**Question.** I am modelling K absorption in an aluminium wiring film with independent electrons. The core hole changes every valence orbital, so the amplitude becomes a determinant. How does it reduce to a one-electron formula, and how can the line shape follow the orbitals with the core hole while the total intensity follows the orbitals without it?

**Answer.** Expanding one determinant gives the formula. The shape follows from its dependence on the final orbital, and the total intensity from a sum over all final states.

## Premises and conventions

- The valence electrons are spinless and independent. Their Hamiltonian is $h$ with the core filled and $h'=h+V$ with the core empty.
- $h\varphi_j=\varepsilon_j\varphi_j$ and $h'\psi_k=\varepsilon'_k\psi_k$. Both orbital sets are orthonormal, complete in the same finite valence space, and numbered by rising energy.
- The core orbital $c$, of energy $\varepsilon_c$, is frozen and orthogonal to this space.
- Initially $c$ and $\varphi_1,\dots,\varphi_N$ are filled.
- The dipole operator $d$ moves the core electron into $|g\rangle=Pd|c\rangle$, where $P$ projects on the valence space. I write $w_k=\langle\psi_k|g\rangle$.
- The spectrum is $I(\omega)=\sum_F|A_F|^2\,\delta(\hbar\omega-E_F+E_0)$, without the prefactors of the cross section.

## 1. The determinant formula

Acting on the initial state, the transition operator leaves

$$a^\dagger(g)\,a^\dagger(\varphi_1)\cdots a^\dagger(\varphi_N)|\mathrm{vac}\rangle .$$

A final state $F$ fills $N+1$ of the orbitals $\psi_k$. The overlap of two such products is the determinant of the one-electron overlaps. For $F=\{1,\dots,N,f\}$ with $f>N$, moving the column of $g$ to the end changes at most the overall sign, which I drop:

$$A_f=\det\begin{pmatrix}S&\mathbf w\\ \mathbf s_f&w_f\end{pmatrix},\qquad S_{ji}=\langle\psi_j|\varphi_i\rangle,\quad (\mathbf s_f)_i=S_{fi}=\langle\psi_f|\varphi_i\rangle,\quad i,j\le N .$$

Let $\det S\neq0$. Subtracting $\mathbf s_fS^{-1}$ times the upper rows from the last row removes $\mathbf s_f$ and leaves the determinant unchanged. Hence

$$\boxed{A_f=\det S\Big[w_f-\sum_{i,j\le N}S_{fi}(S^{-1})_{ij}w_j\Big]}$$

Here $i$ labels initial and $j$ final orbitals.

## 2. The initial-state rule

The states $F$ are complete for $N+1$ valence electrons. With $|\Phi\rangle$ the filled initial valence sea,

$$\sum_F|A_F|^2=\langle\Phi|a(g)a^\dagger(g)|\Phi\rangle=\langle g|g\rangle-\langle\Phi|a^\dagger(g)a(g)|\Phi\rangle ,$$

by the anticommutator $\{a(g),a^\dagger(g)\}=\langle g|g\rangle$. The last term is the weight of $g$ in the filled initial orbitals, so

$$\boxed{\int I(\omega)\,d(\hbar\omega)=\sum_{m>N}|\langle\varphi_m|g\rangle|^2}$$

The potential $V$ has dropped out. The sum includes final states with additional electron-hole pairs.

## 3. The final-state rule

Now let the core hole act on one local orbital $|a\rangle$, the one reached by the dipole transition:

$$V=-U|a\rangle\langle a|,\quad U>0,\qquad |g\rangle=\tau|a\rangle .$$

Take the levels $\varepsilon_j$ to be nondegenerate, with $\varphi_j(a)=\langle a|\varphi_j\rangle\ne0$.

**Overlaps.** Taking $h'-h=V$ between $\psi_k$ and $\varphi_j$ gives

$$(\varepsilon'_k-\varepsilon_j)\langle\psi_k|\varphi_j\rangle=-\frac{U}{\tau}\,w_k\,\varphi_j(a).$$

**Levels.** The equation $h'\psi=E\psi$ gives the condition

$$\sum_j\frac{|\varphi_j(a)|^2}{\varepsilon_j-E}=\frac1U .$$

The left side rises from 0 to $\infty$ below $\varepsilon_1$, and from $-\infty$ to $\infty$ between neighbouring levels. It is negative above the last level. Therefore $\varepsilon'_1<\varepsilon_1<\varepsilon'_2<\varepsilon_2<\dots$

**The bracket.** Let $\mathbf b=S^{-1}\mathbf w$ and define

$$r(E)=1+\frac U\tau\sum_{i\le N}\frac{\varphi_i(a)\,b_i}{E-\varepsilon_i}.$$

Inserting the overlaps shows that the bracket in $A_f$ is $w_f\,r(\varepsilon'_f)$. For $k\le N$ the same step gives $w_k\,r(\varepsilon'_k)=w_k-(S\mathbf b)_k=0$. Here $w_k\neq0$, since otherwise $\psi_k$ would be orthogonal to every $\varphi_j$. Thus $r$ has the $N$ zeros $\varepsilon'_j$, its poles lie at $\varepsilon_j$, and it tends to 1 at large $E$. These properties fix it:

$$\boxed{A_f=\det S\;w_f\,\Lambda(\varepsilon'_f),\qquad \Lambda(E)=\prod_{j\le N}\frac{E-\varepsilon'_j}{E-\varepsilon_j}}$$

Each factor equals $1+(\varepsilon_j-\varepsilon'_j)/(E-\varepsilon_j)$. Above $\varepsilon_N$ it exceeds 1 and falls as $E$ grows. The final-state strength $|w_f|^2$ is therefore multiplied by a smooth edge enhancement $\Lambda^2$.

**The power law.** Let the level spacing $\Delta_j$ tend to zero in an occupied band from $E_B$ to $E_F$. Write $\varepsilon_j-\varepsilon'_j=\delta_j\Delta_j/\pi$ with $0\le\delta_j\le\pi$; this assumes that no level splits off below the band. At fixed $E>E_F$ the quadratic terms of the logarithm vanish in the limit, and

$$\ln\Lambda(E)=\frac1\pi\int_{E_B}^{E_F}\frac{\delta(\varepsilon)\,d\varepsilon}{E-\varepsilon}.$$

For constant $\delta$ this gives

$$\Lambda^2=\left(\frac{E-E_B}{E-E_F}\right)^{2\delta/\pi}.$$

Differentiating the integral and using $\delta\le\pi$ gives

$$\left|\frac{d\ln\Lambda^2}{dE}\right|<\frac{2}{E-E_F}.$$

A structure in $|w_f|^2$ that is narrow compared with its distance from the edge thus keeps its shape.

**Additional pairs.** The derivation of $r$ also holds when the $N$ other electrons fill any set $K$ of final orbitals below $f$. Then $S$ becomes $S_K$, with rows $k\in K$, and the zeros of $\Lambda$ become $\varepsilon'_k$. Let $x_K=\sum_{k\in K}\varepsilon'_k-\sum_{j\le N}\varepsilon'_j$ be the pair energy. Pairing emptied levels $h$ with newly filled levels $p$,

$$1\ge\frac{\Lambda_K}{\Lambda}=\prod_{(h,p)}\left(1-\frac{\varepsilon'_p-\varepsilon'_h}{\varepsilon'_f-\varepsilon'_h}\right)\ge1-\frac{x_K}{\varepsilon'_f-\varepsilon'_N}.$$

If the intensity comes from states with $x_K\ll\varepsilon'_f-\varepsilon'_N$, then

$$I(\omega)\simeq\sum_f|w_f|^2\Lambda(\varepsilon'_f)^2\,\mathcal P(\hbar\omega-\hbar\omega_0-\varepsilon'_f),\qquad \mathcal P(x)=\sum_K|\det S_K|^2\delta(x-x_K),$$

with $\hbar\omega_0=-\varepsilon_c+\sum_{j\le N}(\varepsilon'_j-\varepsilon_j)$. Completeness for $N$ electrons gives $\int\mathcal P\,dx=1$. This is the final-state rule: final-state strength times the edge factor, broadened by the pair spectrum.

## 4. Illustration: a model of aluminium K absorption

The 1s electron enters a p orbital on the absorbing atom. In the model this orbital is site 1 of an open chain of six orbitals, with $N=2$. The on-site energies are zero, the hopping matrix element is $-t$ with an assumed $t=$ 2 eV, and the core-hole attraction is an assumed $U=$ 1.6 eV.

Without the hole,

$$\varepsilon_j=-2t\cos\frac{j\pi}{7},\qquad \varphi_j(1)^2=\frac27\sin^2\frac{j\pi}{7}.$$

With the hole, $\psi_k(n)\propto\sin[q_k(7-n)]$ and $\varepsilon'_k=-2t\cos q_k$, where $t\sin7q_k=U\sin6q_k$. Normalising these orbitals and forming their overlaps gives $(\det S)^2=$ 0.903. The lines without additional pairs are:

| $f$ | $\varepsilon'_f-\varepsilon'_3$ (eV) | $w_f^2/\tau^2$ | $\Lambda^2$ | $A_f^2/\tau^2$ |
|---|---|---|---|---|
| 3 | 0 | 0.241 | 2.06 | 0.449 |
| 4 | 1.87 | 0.160 | 1.38 | 0.200 |
| 5 | 3.63 | 0.0795 | 1.24 | 0.0890 |
| 6 | 4.88 | 0.0212 | 1.19 | 0.0228 |

The four intensities add up to 0.761 $\tau^2$. The initial-state rule gives the total over all 20 final states:

$$1-\frac27\left(\sin^2\frac{\pi}{7}+\sin^2\frac{2\pi}{7}\right)=\sum_F\frac{|A_F|^2}{\tau^2}.$$

Its value is 0.772. The difference, 1.33 percent of the total, belongs to states with additional pairs. Summing $w_f^2/\tau^2$ over the four final orbitals gives 0.502, which is less than the total: the final orbitals and the edge factor set the relative line strengths, while the empty initial orbitals set the integrated intensity.

The intensity per energy, in units of $\tau^2$, is plotted against the energy above the first line of each set for $t=$ 2 eV and $U=$ 1.6 eV, without additional pairs and with every line drawn as a Gaussian of standard deviation $t/5$. The determinant curve has its peaks where the final orbitals have theirs and exceeds their strength most at the first line, as the edge factor requires. The initial orbitals would instead give two first peaks of equal height.

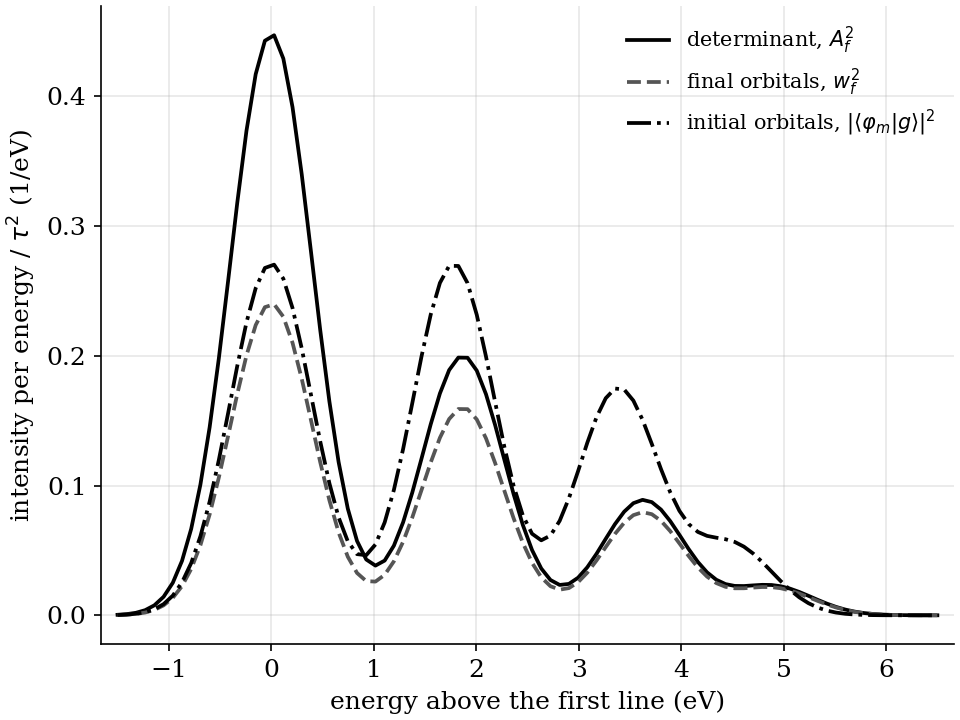

